# Boltzmann–Grad limit for hard spheres

## 1. Premises and notation

- $N$ identical smooth elastic spheres, diameter $d$, mass $m$, in a periodic box of volume $V$; no external force.
- $x_i=(\mathbf r_i,\mathbf v_i)$. Allowed configurations: $|\mathbf r_i-\mathbf r_j|>d$ for all pairs.
- $F_N(x_1,\dots,x_N,t)$: probability density, symmetric in the particles, normalised to 1. It is smooth enough, and decays fast enough in velocity, for the integrations by parts below.
- Marginals: $F_s=\int dx_{s+1}\cdots dx_N\,F_N$ over allowed configurations.
- For particles 1 and 2 in contact: $\mathbf r_2=\mathbf r_1+d\,\boldsymbol\omega$, $|\boldsymbol\omega|=1$, $\mathbf G=\mathbf v_2-\mathbf v_1$. **Incoming**: $\mathbf G\cdot\boldsymbol\omega<0$. **Outgoing**: $\mathbf G\cdot\boldsymbol\omega>0$.

The collision map is

$$\mathbf v_1'=\mathbf v_1+(\mathbf G\cdot\boldsymbol\omega)\boldsymbol\omega,\qquad \mathbf v_2'=\mathbf v_2-(\mathbf G\cdot\boldsymbol\omega)\boldsymbol\omega .$$

It conserves momentum and energy, is its own inverse, has Jacobian of modulus 1, and gives $\mathbf G'\cdot\boldsymbol\omega=-\mathbf G\cdot\boldsymbol\omega$. It therefore exchanges incoming and outgoing velocities.

$F_N$ is constant along trajectories. Hence, between collisions,

$$\partial_tF_N+\sum_i\mathbf v_i\cdot\nabla_iF_N=0, \tag{1}$$

and at a contact $F_N$ has equal values at $(\mathbf v_i,\mathbf v_j)$ and $(\mathbf v_i',\mathbf v_j')$.

## 2. First hierarchy equation

Integrate (1) over $x_2,\dots,x_N$ at fixed $x_1$. Simultaneous contacts of more than one pair have lower dimension and add no surface term.

**Time derivative.** The domain does not depend on $t$, so this term gives $\partial_tF_1$.

**Term $i=1$.** The excluded balls $|\mathbf r_j-\mathbf r_1|<d$ move with $\mathbf r_1$. The outward normal of the allowed domain on such a ball is $-\boldsymbol\omega$. The Leibniz rule gives

$$\int\mathbf v_1\cdot\nabla_1F_N=\mathbf v_1\cdot\nabla_1F_1+\sum_{j\ge2}d^2\!\int d\mathbf v_j\,d\boldsymbol\omega\;\mathbf v_1\cdot\boldsymbol\omega\;F_2 ,$$

with $F_2$ taken at contact of 1 and $j$.

**Terms $j\ge2$, contact with particle 1.** The divergence theorem, with the same normal, gives

$$-\,d^2\int d\mathbf v_j\,d\boldsymbol\omega\;\mathbf v_j\cdot\boldsymbol\omega\;F_2 .$$

**Terms $j\ge2$, contact with $k\ge2$.** Let $\boldsymbol\omega$ here point from $j$ to $k$. The two surface terms of the pair add up to an integral of $-(\mathbf v_k-\mathbf v_j)\cdot\boldsymbol\omega\,F_N$ over both velocities. Under the collision map the measure and $F_N$ are unchanged and the prefactor changes sign. The integral equals its own negative, so it vanishes.

By symmetry the $N-1$ partners of particle 1 contribute equally:

$$(\partial_t+\mathbf v_1\cdot\nabla_1)F_1=(N-1)d^2\!\int\! d\mathbf v_2\!\int\! d\boldsymbol\omega\;\mathbf G\cdot\boldsymbol\omega\;F_2(\mathbf r_1,\mathbf v_1,\mathbf r_1+d\boldsymbol\omega,\mathbf v_2). \tag{2}$$

## 3. Writing everything with incoming pairs

Split the $\boldsymbol\omega$ integral in (2).

- Outgoing half: the contact condition replaces $(\mathbf v_1,\mathbf v_2)$ by the incoming pair $(\mathbf v_1',\mathbf v_2')$.
- Incoming half: substitute $\boldsymbol\omega\to-\boldsymbol\omega$. The prefactor changes sign and the partner sits at $\mathbf r_1-d\boldsymbol\omega$.

$$\begin{aligned}(\partial_t+\mathbf v_1\cdot\nabla_1)F_1=(N-1)d^2\!\int\! d\mathbf v_2\!\int_{\mathbf G\cdot\boldsymbol\omega>0}\! d\boldsymbol\omega\;\mathbf G\cdot\boldsymbol\omega\,\big[&F_2(\mathbf r_1,\mathbf v_1',\mathbf r_1+d\boldsymbol\omega,\mathbf v_2')\\-\,&F_2(\mathbf r_1,\mathbf v_1,\mathbf r_1-d\boldsymbol\omega,\mathbf v_2)\big].\end{aligned} \tag{3}$$

Both values of $F_2$ now belong to incoming configurations. No limit has been taken.

## 4. The limit

Let $N\to\infty$ and $d\to0$ with $V$ and $\kappa=Nd^2$ fixed. Further premises, on the time interval considered:

1. $F_1\to F$ locally uniformly, with $F$ continuously differentiable.
2. **Incoming chaos**: at almost every incoming contact, $F_2(\mathbf r_1,\mathbf v_1,\mathbf r_2,\mathbf v_2)-F_1(\mathbf r_1,\mathbf v_1)F_1(\mathbf r_2,\mathbf v_2)\to0$.
3. At contact $F_2\le C\,e^{-\beta(v_1^2+v_2^2)}$, with $C,\beta>0$ independent of $N$ and $t$.

*Right side of (3).* $(N-1)d^2=\kappa-d^2\to\kappa$. By premises 1 and 2 the bracket tends to $F(\mathbf v_1')F(\mathbf v_2')-F(\mathbf v_1)F(\mathbf v_2)$, all at $\mathbf r_1$, because $\mathbf r_1\pm d\boldsymbol\omega\to\mathbf r_1$. Energy conservation gives both terms the same bound from premise 3, and $|\mathbf G|$ times this bound is integrable. Dominated convergence moves the limit inside.

*Left side.* Multiply by a smooth test function of compact support in $(t,\mathbf r_1,\mathbf v_1)$ and integrate by parts. The derivatives then act on the test function, and $F_1\to F$ suffices. Integrating back is allowed since $F$ is differentiable. The test function is arbitrary and both sides are continuous, so

$$(\partial_t+\mathbf v_1\cdot\nabla)F=\kappa\int d\mathbf v_2\int_{\mathbf G\cdot\boldsymbol\omega>0}d\boldsymbol\omega\;\mathbf G\cdot\boldsymbol\omega\,\big[F(\mathbf v_1')F(\mathbf v_2')-F(\mathbf v_1)F(\mathbf v_2)\big]. \tag{4}$$

With $f=NF$, normalised to $N$, this is the **Boltzmann equation**:

$$(\partial_t+\mathbf v_1\cdot\nabla)f=d^2\int d\mathbf v_2\int_{\mathbf G\cdot\boldsymbol\omega>0}d\boldsymbol\omega\;\mathbf G\cdot\boldsymbol\omega\,\big[f(\mathbf v_1')f(\mathbf v_2')-f(\mathbf v_1)f(\mathbf v_2)\big]. \tag{5}$$

**Why incoming pairs.** Suppose $F_2$ were factorised at all contacts in (2). The limiting integrand would be $\mathbf G\cdot\boldsymbol\omega\,F(\mathbf v_1)F(\mathbf v_2)$ over the full sphere. Since $\int d\boldsymbol\omega\,\mathbf G\cdot\boldsymbol\omega=0$, the collision term would vanish.

## 5. Size of the dropped terms

**Mean free path.** Let $n=N/V$. The loss term of (5) contains

$$\int_{\mathbf G\cdot\boldsymbol\omega>0}d\boldsymbol\omega\;\mathbf G\cdot\boldsymbol\omega=\pi|\mathbf G| .$$

In a uniform Maxwellian gas the mean collision rate per particle is thus $\pi nd^2\langle|\mathbf G|\rangle$. The difference of two independent Maxwellian velocities has twice the variance of one, so $\langle|\mathbf G|\rangle=\sqrt2\,\langle|\mathbf v|\rangle$. Defining $\lambda$ as mean speed over mean rate,

$$\lambda=\frac1{\sqrt2\,\pi nd^2}=\frac{V}{\sqrt2\,\pi\kappa},\qquad \frac d\lambda=\sqrt2\,\pi\,nd^3 . \tag{6}$$

In the limit $\lambda$ stays fixed, while $nd^3=\kappa d/V\to0$.

**Counting.** Replacing $N-1$ by $N$ is a relative change $1/N=d^2/\kappa$. Divided by $nd^3$ this is $Vd/\kappa^2\to0$.

**Position shift.** $F(\mathbf r_1\pm d\boldsymbol\omega)=F\pm d\,\boldsymbol\omega\cdot\nabla F+\dots$ The relative first-order change is at most $d/L$, where $1/L=|\nabla\ln F|$. For $L=\lambda$ this is $\sqrt2\,\pi nd^3$.

**Contact correlation at equilibrium.** Use the grand canonical ensemble with activity $z$ (thermal factors absorbed) and box side above $4d$. Velocities are independent and Maxwellian, so the positions alone carry correlations. One sphere excludes the volume $v=4\pi d^3/3$ to another centre. Two touching spheres exclude $2v-O$ to a third centre, where $O$ is the overlap of two balls of radius $d$ with centres $d$ apart. The one- and two-particle densities, the latter at contact, are

$$\rho_1=\frac{z+z^2(V-v)+\dots}{1+zV+\dots},\qquad \rho_2=\frac{z^2+z^3(V-2v+O)+\dots}{1+zV+\dots}.$$

Expanding in $z$,

$$\rho_1=z-vz^2+\dots,\qquad \rho_2=z^2\,[1+(O-2v)z+\dots],$$

so $\rho_2/\rho_1^2=1+Oz+\dots$ To first order $z=\rho_1=n$. The overlap consists of two equal caps:

$$O=2\int_{d/2}^{d}\pi(d^2-s^2)\,ds=\frac{5\pi}{12}d^3 .$$

The contact factor (Enskog) is therefore, to first order in density,

$$g=1+\frac{5\pi}{12}nd^3=1+\frac{5}{12\sqrt2}\,\frac d\lambda . \tag{7}$$

It multiplies the equilibrium collision rate. Its correction and the position shift at $L=\lambda$ are both proportional to $nd^3$ and vanish in the limit.

## 6. Illustration: hydrogen at 10 bar

Model H$_2$ as hard spheres of assumed diameter $d=$ 0.27 nm, at 10 bar and 300 K. Take the density from the ideal-gas law, $n=p/(k_BT)$.

| Quantity | Value |
|---|---|
| $n$ | 2.41 × 10²⁶ m$^{-3}$ |
| $nd^3$ | 0.00475 |
| $\lambda$, from (6) | 12.8 nm |
| $d/\lambda$ | 0.0211 |
| $g-1$, from (7) | 0.00622 |

To first order in density, the contact factor raises the model's equilibrium collision rate by 0.622 percent above the Boltzmann value.

One step along the limit: halve $d$ and multiply $n$ by 4. Then $nd^2$ is unchanged, $\lambda$ remains 12.8 nm, and the contact correction falls to 0.311 percent, half its former value.

The plot below shows $\lambda$, the mean spacing $n^{-1/3}$ and $d$ itself as the diameter is varied with $nd^2$ held at 0.0176 nm$^{-1}$. Towards small $d$ the mean free path stays constant while the spacing shrinks and the diameter shrinks faster still, so the three lengths separate.

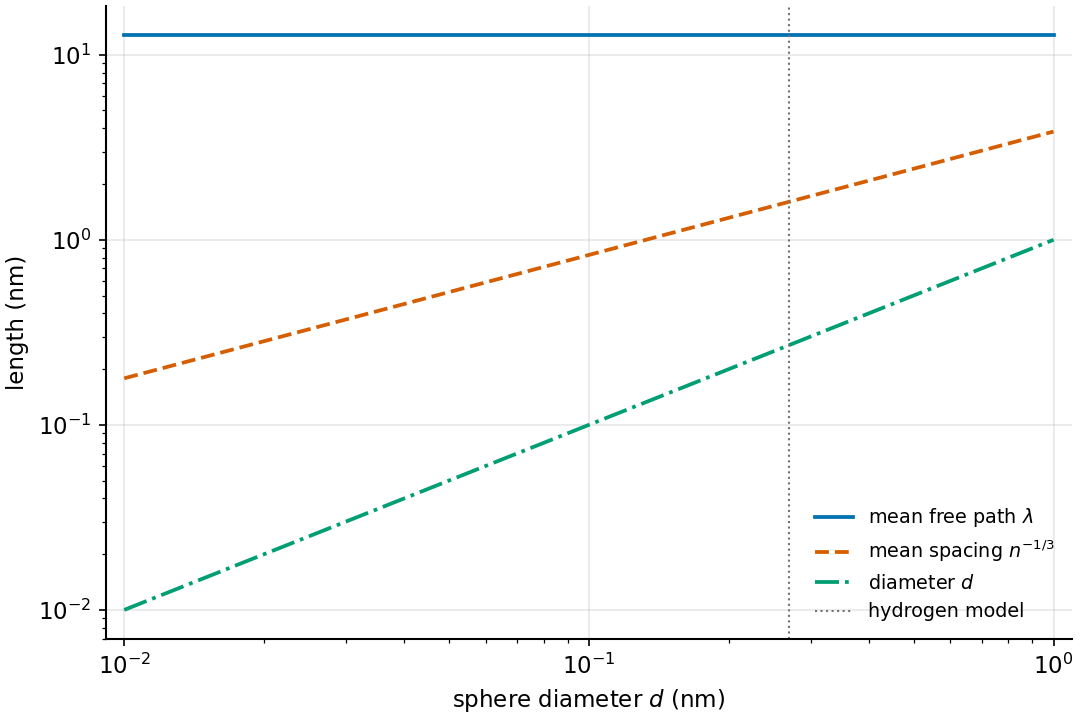

